\section*{Energy sharing after thermal-neutron capture in boron-10}

When a boron-10 nucleus nearly at rest captures a slow neutron and splits into an alpha particle and a lithium-7 ion, the alpha particle takes about $7/11$ of the available kinetic energy and the lithium ion about $4/11$. The shares follow from conservation of momentum and energy. The derivation below also gives the shifts caused by the neutron's own motion and by relativity, and it ends with a capture in borophosphosilicate glass.

\subsection*{Premises and notation}

The reaction is
\begin{equation}
\mathrm{n} + {}^{10}\mathrm{B} \;\rightarrow\; {}^{4}\mathrm{He} + {}^{7}\mathrm{Li}.
\label{eq:reaction}
\end{equation}
The helium nucleus is the alpha particle. The derivation uses four premises.
\begin{enumerate}
\item The boron nucleus is at rest before the capture. The neutron and the boron nucleus form an isolated system until the products have separated, so forces from the surrounding glass are left out.
\item Two bodies leave the reaction. The lithium nucleus is either in its ground state or in an excited state of excitation energy $E_x$. In the second case its photon is emitted after the separation, and the kinetic energies are those before that emission.
\item Kinetic energies have the form $p^2/(2m)$. The section on relativity replaces this premise.
\item Masses are those of neutral atoms. Five electrons are counted before the reaction and $2+3$ after it, so their rest energies cancel. The work needed to strip electrons from the products is left out.
\end{enumerate}

The masses are $m_\mathrm{n}$, $m_\mathrm{B}$, $m_\alpha$ and $m_\mathrm{L}$, where $m_\mathrm{L}$ belongs to the lithium state of the branch considered. If $m_{\mathrm{L}0}$ is the ground-state mass, then
\begin{equation}
m_\mathrm{L} = m_{\mathrm{L}0} + \frac{E_x}{c^2},
\label{eq:lithiummass}
\end{equation}
with $E_x=0$ in the ground-state branch. The kinetic energies of the products are $T_\alpha$ and $T_\mathrm{L}$, and that of the neutron is $E_\mathrm{n}$.

\subsection*{Step 1: the available energy}

Conservation of total energy, rest energy included, reads
\begin{equation}
(m_\mathrm{n}+m_\mathrm{B})c^2 + E_\mathrm{n}
= (m_\alpha+m_\mathrm{L})c^2 + T_\alpha + T_\mathrm{L}.
\label{eq:totalenergy}
\end{equation}
Define the energy released as
\begin{equation}
Q = (m_\mathrm{n}+m_\mathrm{B}-m_\alpha-m_\mathrm{L})c^2 .
\label{eq:q}
\end{equation}
Equation (\ref{eq:totalenergy}) then becomes
\begin{equation}
T_\alpha+T_\mathrm{L} = Q+E_\mathrm{n}.
\label{eq:kinetic}
\end{equation}
Inserting (\ref{eq:lithiummass}) into (\ref{eq:q}) gives $Q=Q_0-E_x$, where $Q_0$ is the value for the ground-state branch. The excitation energy is therefore missing from the kinetic energy of the excited-state branch.

\subsection*{Step 2: the shares for capture at rest}

Capture at rest is the limit in which the neutron's momentum and kinetic energy go to zero. The total momentum is then zero:
\begin{equation}
\mathbf{p}_\alpha + \mathbf{p}_\mathrm{L} = 0 .
\label{eq:momentum}
\end{equation}
The two momenta point in opposite directions and have the same magnitude $p$. Hence
\begin{equation}
T_\alpha = \frac{p^2}{2m_\alpha}, \qquad
T_\mathrm{L} = \frac{p^2}{2m_\mathrm{L}}, \qquad
\frac{T_\alpha}{T_\mathrm{L}} = \frac{m_\mathrm{L}}{m_\alpha}.
\label{eq:ratio}
\end{equation}
The lighter particle takes the larger energy because the same $p^2$ is divided by a smaller mass. With $T_\mathrm{L}=T_\alpha m_\alpha/m_\mathrm{L}$ from (\ref{eq:ratio}), the energy balance (\ref{eq:kinetic}) at $E_\mathrm{n}=0$ becomes
\begin{equation}
T_\alpha\left(1+\frac{m_\alpha}{m_\mathrm{L}}\right)=Q .
\end{equation}
Solving for $T_\alpha$ and subtracting the result from $Q$ yields
\begin{equation}
T_\alpha = \frac{m_\mathrm{L}}{m_\alpha+m_\mathrm{L}}\,Q, \qquad
T_\mathrm{L} = \frac{m_\alpha}{m_\alpha+m_\mathrm{L}}\,Q .
\label{eq:shares}
\end{equation}
Replacing the masses by the mass numbers 4 and 7 gives
\begin{equation}
T_\alpha \approx \frac{7}{11}\,Q, \qquad T_\mathrm{L} \approx \frac{4}{11}\,Q .
\label{eq:elevenths}
\end{equation}
Equation (\ref{eq:shares}) holds in both branches, each with its own $Q$ and $m_\mathrm{L}$.

\subsection*{Step 3: the shift from the neutron's motion}

Now let the neutron arrive with momentum $\mathbf{P}$, so that $E_\mathrm{n}=P^2/(2m_\mathrm{n})$. Momentum conservation requires $\mathbf{p}_\alpha+\mathbf{p}_\mathrm{L}=\mathbf{P}$. With $M=m_\alpha+m_\mathrm{L}$, every pair of momenta with this sum can be written as
\begin{equation}
\mathbf{p}_\alpha = \frac{m_\alpha}{M}\mathbf{P}+\mathbf{q}, \qquad
\mathbf{p}_\mathrm{L} = \frac{m_\mathrm{L}}{M}\mathbf{P}-\mathbf{q}.
\label{eq:split}
\end{equation}
Squaring these and dividing by twice the respective mass produces the cross terms $+\mathbf{q}\cdot\mathbf{P}/M$ and $-\mathbf{q}\cdot\mathbf{P}/M$, which cancel in the sum:
\begin{equation}
T_\alpha+T_\mathrm{L} = \frac{P^2}{2M}+\frac{q^2}{2\mu}, \qquad
\mu=\frac{m_\alpha m_\mathrm{L}}{M}.
\label{eq:sum}
\end{equation}
Since $P^2/(2M)=E_\mathrm{n}m_\mathrm{n}/M$, equations (\ref{eq:kinetic}) and (\ref{eq:sum}) fix the magnitude of $\mathbf{q}$:
\begin{equation}
q^2 = 2\mu\left[Q+E_\mathrm{n}\left(1-\frac{m_\mathrm{n}}{M}\right)\right].
\label{eq:qmomentum}
\end{equation}
Let $\theta$ be the angle between $\mathbf{q}$ and $\mathbf{P}$. The alpha energy is then
\begin{equation}
T_\alpha = \frac{q^2}{2m_\alpha}+\frac{qP}{M}\cos\theta+\frac{m_\alpha P^2}{2M^2}.
\label{eq:angle}
\end{equation}
The first and last terms do not depend on direction. The middle term spreads the alpha energy by at most
\begin{equation}
\delta = \frac{qP}{M}
\label{eq:delta}
\end{equation}
to either side of the centre. The centre itself differs from the value in (\ref{eq:shares}) by
\begin{equation}
\Delta_\mathrm{c} = E_\mathrm{n}\left[\frac{m_\mathrm{L}}{M}\left(1-\frac{m_\mathrm{n}}{M}\right)+\frac{m_\alpha m_\mathrm{n}}{M^2}\right].
\label{eq:centre}
\end{equation}
Both $\delta$ and $\Delta_\mathrm{c}$ vanish as $P\to0$, which recovers the shares for capture at rest.

\subsection*{Step 4: the shift from relativity}

Return to $P=0$ and replace $p^2/(2m)$ by the relativistic relation $E^2=p^2c^2+m^2c^4$, where $E=mc^2+T$. The total energy is $W=Mc^2+Q$. Equal momenta mean
\begin{equation}
E_\alpha^2-m_\alpha^2c^4 = (W-E_\alpha)^2-m_\mathrm{L}^2c^4 .
\end{equation}
The term $E_\alpha^2$ cancels, which leaves a linear equation with the solution
\begin{equation}
E_\alpha = \frac{W^2+m_\alpha^2c^4-m_\mathrm{L}^2c^4}{2W}.
\end{equation}
Subtracting $m_\alpha c^2$ completes a square in the numerator, and the difference of two squares then factors:
\begin{equation}
T_\alpha^\mathrm{rel}
= \frac{(W-m_\alpha c^2)^2-m_\mathrm{L}^2c^4}{2W}
= \frac{Q\,(Q+2m_\mathrm{L}c^2)}{2(Mc^2+Q)}.
\label{eq:relativistic}
\end{equation}
Subtracting the value in (\ref{eq:shares}) gives the relativistic shift
\begin{equation}
\Delta_\mathrm{r} = T_\alpha^\mathrm{rel}-\frac{m_\mathrm{L}}{M}Q
= -\frac{Q^2\,(m_\mathrm{L}-m_\alpha)}{2M(Mc^2+Q)}.
\label{eq:relshift}
\end{equation}
The shift is negative because the lithium ion is the heavier product. Since the sum of the kinetic energies stays at $Q$, the lithium ion gains what the alpha particle loses.

\subsection*{Illustration: the ground-state branch in borophosphosilicate glass}

Consider a capture in borophosphosilicate glass at 300~K by a neutron of kinetic energy $E_\mathrm{n}=k_\mathrm{B}T$, where $k_\mathrm{B}$ is the Boltzmann constant and $T$ the temperature. The given atomic masses, in atomic mass units, are 10.0129369 for boron-10, 4.0026033 for helium-4 and 7.0160034 for lithium-7 in its ground state. The neutron mass is 1.0086649 in the same unit.

Equation (\ref{eq:q}) gives $Q_0=$ 2.79~MeV. By (\ref{eq:shares}) the alpha share is 0.6367, compared with 0.6364 from the mass numbers. The energies at birth are
\begin{center}
\begin{tabular}{lc}
Product & Kinetic energy (MeV) \\
\hline
Alpha particle & 1.78 \\
Lithium-7 ion & 1.01 \\
\end{tabular}
\end{center}

For comparison, an assumed excitation energy of 0.48~MeV lowers the available energy to 2.31~MeV. The model's excited-state branch then has 1.47~MeV for the alpha particle and 0.839~MeV for the lithium ion.

In the ground-state branch, the neutron's motion spreads the alpha energy by at most $\delta=$ 78.2~eV to either side and moves the centre by $\Delta_\mathrm{c}=$ 0.0158~eV. The relativistic shift is $\Delta_\mathrm{r}=$ −104~eV. Each of the three is smaller in magnitude than one ten-thousandth of $T_\alpha$, so this capture counts as nearly at rest at that level.

The plot below shows $\delta$ and $\Delta_\mathrm{c}$ against the neutron energy for the ground-state branch, with the boron nucleus at rest before the capture; horizontal lines mark the magnitude of $\Delta_\mathrm{r}$ for capture at rest and one ten-thousandth of the at-rest $T_\alpha$. The spread $\delta$ is far larger than the shift of the centre over the whole range, and it reaches one ten-thousandth of $T_\alpha$ at a neutron energy of about 0.13~eV.

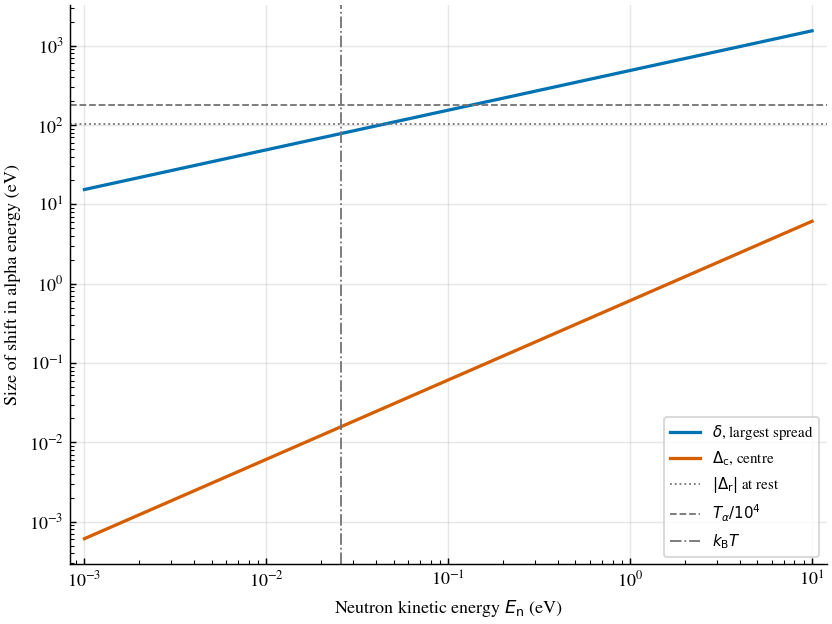

The opposite momenta in (\ref{eq:momentum}) have a consequence for a circuit below the glass. Let the glass lie on a flat silicon surface, and let both products fly straight and lose energy on the way. If one product moves down, the other moves up, so in the limit of capture at rest at most one of them enters the silicon. A single ground-state capture in the glass therefore brings at most 1.78~MeV of kinetic energy into the silicon if the alpha particle enters, and at most 1.01~MeV if the lithium ion does.